**Quantum of thermal conductance per phonon mode**

A phonon branch that transmits fully between two reservoirs and covers all frequencies from zero upwards has the thermal conductance

G₀ = π² kB² T / (3h).

Neither the sound velocity nor the shape of the dispersion curve appears in it. The derivation counts the energy that each reservoir launches into the branch, and then treats branches that begin or end at a finite frequency.

**Premises and conventions**

1. The conductor is a straight, uniform, lossless wire along z in which the vibrations are harmonic. One branch has the angular frequency ω(k) = ω(−k). For k > 0 it rises strictly and smoothly from ω(0) = 0 without an upper bound.

2. Energy travels along the wire at the group velocity v = dω/dk. States with k > 0 therefore move to the right and states with k < 0 to the left.

3. The left and right reservoirs have the temperatures T_L and T_R. Each emits phonons with the Bose–Einstein occupation n(ω, T) = 1/[exp(ħω/kBT) − 1]. The chemical potential is zero because the phonon number is not conserved.

4. Transmission is complete: every phonon emitted into the wire by one reservoir is absorbed by the other. Right-moving states thus have the occupation n(ω, T_L), and left-moving states n(ω, T_R).

5. The heat current J is positive to the right. The conductance at temperature T is the limit of J/(T_L − T_R) as both temperatures approach T. Planck's constant is h = 2πħ.

**Step 1: the current as a sum over states**

Take a length ℓ of the wire with periodic boundary conditions. The allowed wave numbers are spaced by 2π/ℓ, so an interval dk contains ℓ dk/(2π) states. One phonon in such a state has the energy ħω spread over the length ℓ. It carries the power ħωv/ℓ through a cross-section. The length cancels in the product of state number and power, and the right-moving phonons carry

P(T_L) = ∫₀^∞ (dk/2π) ħω(k) v(k) n(ω(k), T_L).

The left-moving phonons carry P(T_R) in the opposite direction, since ω(−k) = ω(k) and the speeds are equal. The zero-point energies of the states k and −k give equal and opposite contributions, which cancel. Hence J = P(T_L) − P(T_R).

**Step 2: the dispersion drops out**

For k > 0 the frequency rises strictly with k, so ω can replace k as the integration variable. The product v dk equals dω, and the limits become 0 and ∞:

P(T) = (1/2π) ∫₀^∞ ħω n(ω, T) dω.

A steep branch has fast phonons but few states per frequency interval. A flat branch has slow phonons but many states. The two factors are reciprocal, so a linear branch ω ∝ k and a quadratic branch ω ∝ k² carry the same power.

**Step 3: the frequency integral**

Set x = ħω/(kBT). Then ħω dω = (kB²T²/ħ) x dx, and with 2πħ = h

P(T) = (kB²T²/h) ∫₀^∞ x/(eˣ − 1) dx.

For x > 0 the geometric series gives 1/(eˣ − 1) = Σ e^(−mx), with m = 1, 2, 3, … All terms are positive, so sum and integral may be interchanged. Each term gives ∫₀^∞ x e^(−mx) dx = 1/m², and the sum of 1/m² is π²/6. Therefore

P(T) = π² kB² T² / (6h).

**Step 4: the conductance**

The difference of the two powers is

J = π² kB² (T_L² − T_R²)/(6h).

Factor T_L² − T_R² = (T_L + T_R)(T_L − T_R) and write T_m = (T_L + T_R)/2 for the mean temperature:

J = [π² kB² T_m/(3h)] (T_L − T_R).

As both temperatures approach T, the bracket becomes

**G₀ = π² kB² T/(3h).**

Under the stated premises the expression for J also holds at a finite temperature difference, with the conductance taken at the mean temperature.

**Step 5: branches with a lower or upper end**

Let a branch rise strictly from ω₁ to ω₂, with the other premises unchanged. The substitution of Step 2 still works, with these frequencies as limits. Differentiating the power with respect to temperature requires

∂n/∂T = (x/T) eˣ/(eˣ − 1)².

With x₁ = ħω₁/(kBT) and x₂ = ħω₂/(kBT), the conductance is

G = (kB²T/h) ∫ x² eˣ/(eˣ − 1)² dx, taken from x₁ to x₂.

Define the fraction of G₀ that comes from scaled frequencies above a value a:

F(a) = (3/π²) ∫ₐ^∞ x² eˣ/(eˣ − 1)² dx.

Then G = G₀ [F(x₁) − F(x₂)]. To evaluate F, use eˣ/(eˣ − 1)² = Σ m e^(−mx) and integrate each term by parts twice:

F(a) = (3/π²) Σ e^(−ma) (a² + 2a/m + 2/m²), with m = 1, 2, 3, …

At a = 0 the sum is 2 · π²/6 = π²/3, so F(0) = 1 and the full quantum returns. The integrand is positive, so F decreases as a grows. A lower end therefore reduces the conductance to G₀F(x₁) when there is no upper end. An upper end removes G₀F(x₂).

**Step 6: the number of gapless branches in a wire**

Treat the wire as an elastic continuum with free side faces, a connected cross-section and an elastic energy that is positive for every nonzero strain. In a harmonic vibration the time averages of kinetic and elastic energy are equal. A mode with ω = 0 has no kinetic energy, hence no elastic energy and no strain.

A displacement without strain is a rigid motion, u = A + Ω × r, with constant vectors A and Ω. At k = 0 the displacement must not depend on z, which requires Ω × ẑ = 0. The vector Ω then points along the wire. Three components of A and one of Ω remain free, so four branches start at zero frequency: three begin as translations and one as a rotation about the axis. If each satisfies the premises above, together they conduct 4G₀.

**Numerical illustration: a silicon nanowire**

Consider a free-standing silicon wire of square cross-section and width w = 50 nm at a mean temperature of 0.3 K. The reservoirs differ by 0.01 K. The four gapless branches are taken to transmit fully and to rise strictly with k.

One branch without an upper end has

G₀ = π² kB² T/(3h) = 2.84 × 10⁻¹³ W/K.

The four branches together give

4G₀ = 1.14 × 10⁻¹² W/K,

and the heat current is

J = 4G₀ (T_L − T_R) = 1.14 × 10⁻¹⁴ W.

To estimate the effect of an upper end, let each gapless branch stop at ħω₂ = kBΘ. This is a model choice, with the compiled Debye temperature of silicon Θ = 645 K (Råsander 2015). Then x₂ = Θ/T = 2150. Since F decreases and x₂ exceeds 40, the lost fraction of the conductance is smaller than F(40) = 2.17 × 10⁻¹⁵.

The width enters through branches with a lower end. As a model of one such branch, take a scalar wave of assumed speed s = 5000 m/s whose normal derivative vanishes on the side faces. A transverse profile cos(πX/w), where X is measured across the width from one face, satisfies this condition. Inserting the profile and exp(ikz − iωt) in the wave equation gives

ω² = s² (k² + π²/w²).

This branch rises strictly from ω₁ = πs/w and has no upper end. Its scaled lower end is

x₁ = ħπs/(w kBT) = 8.00.

With full transmission it contributes G₀F(x₁), which is 0.837 % of one conductance quantum. This last value belongs to the scalar model with its assumed speed. The value of 4G₀ contains no width, sound velocity or elastic constant: for the four fully transmitting branches, the temperature and the constants kB and h determine the conductance of 1.14 × 10⁻¹² W/K.

Temperature T is varied in the figure, which compares the conductance G₀ of one gapless branch with the contribution G₀F(x₁) of the scalar-model branch for widths of 50 nm and 100 nm, at the fixed assumed speed s = 5000 m/s. The gapless branch follows a straight line that is the same for every width. The branch with a lower end stays below this line and contributes very little at low temperature, and in the wider wire its contribution sets in at a lower temperature.

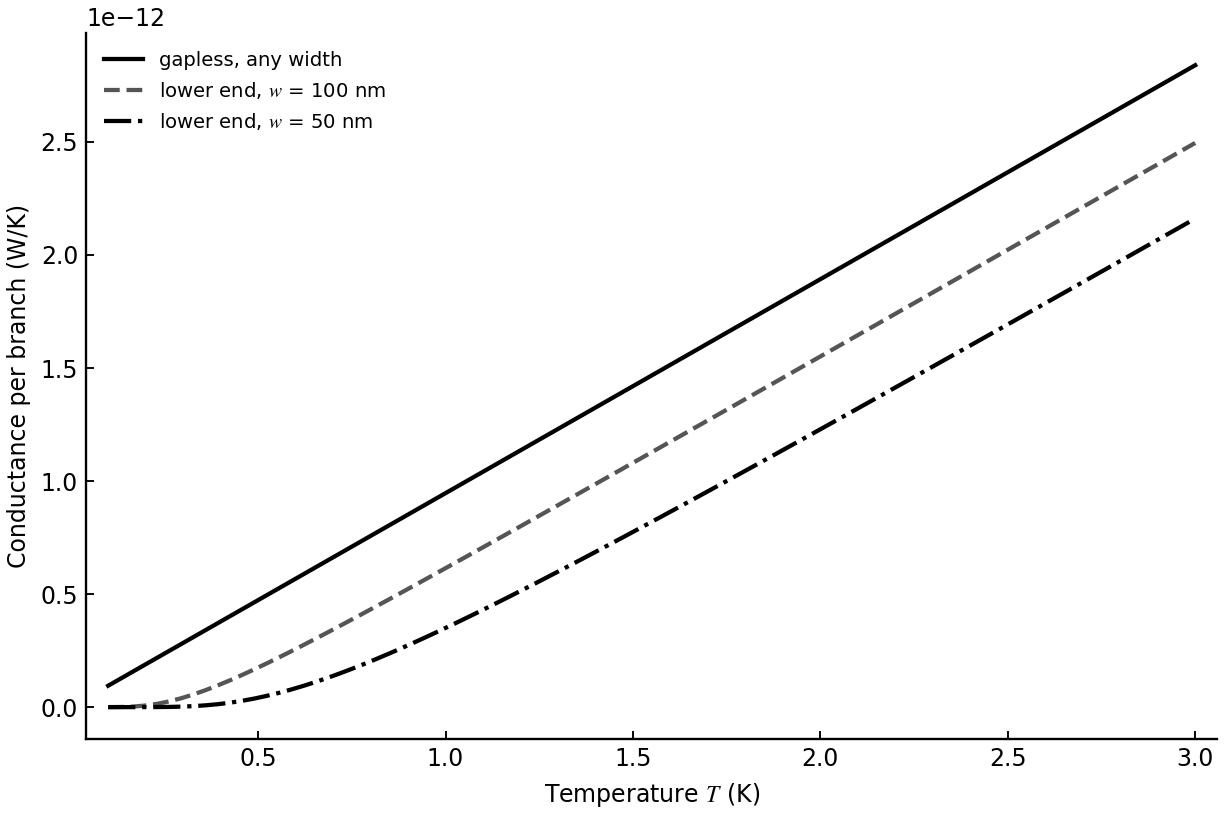

